Polarized light excites randomly oriented, rigidly held donor molecules. Each can pass its excitation one way to a single neighbour at distance $R$. In this point-dipole Förster model, transfer and decay are equally fast at 5 nm for an average orientation.

The anisotropy is $r=(I_\parallel-I_\perp)/(I_\parallel+2I_\perp)$, with intensities polarized along and across the exciting polarization. When all the light is collected together, the neighbours contribute $f r_n$ to it, where $f$ is their share of the emission and $r_n$ their own anisotropy.

**Order the separations 2, 4 and 8 nm by this contribution, largest first.**

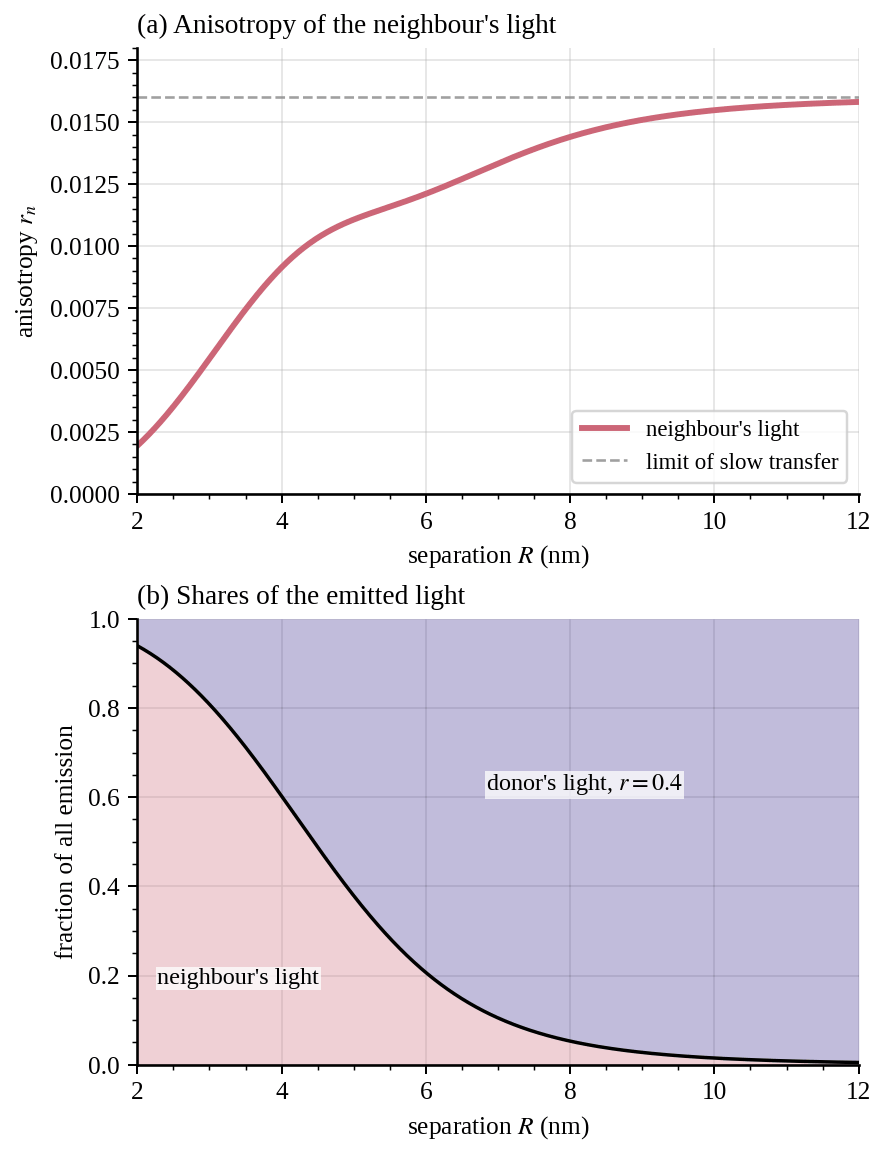

**Reasoning.** Multiply the red curve in (a) by the black boundary in (b).

- From 2 to 4 nm, $r_n$ grows more than fourfold, while $f$ loses only about a third. The product rises.
- From 2 to 8 nm, $r_n$ grows about sevenfold, but $f$ shrinks nearly twentyfold. The product falls.

The order is **4, 2, 8 nm**. Close pairs transfer at almost any orientation, so little alignment is selected; distant pairs select better but seldom transfer.

Your two readings at 4 nm should give a contribution of about 0.005. The donors, though they emit the smaller share there, add $0.4(1-f)\approx0.16$, some thirty times as much.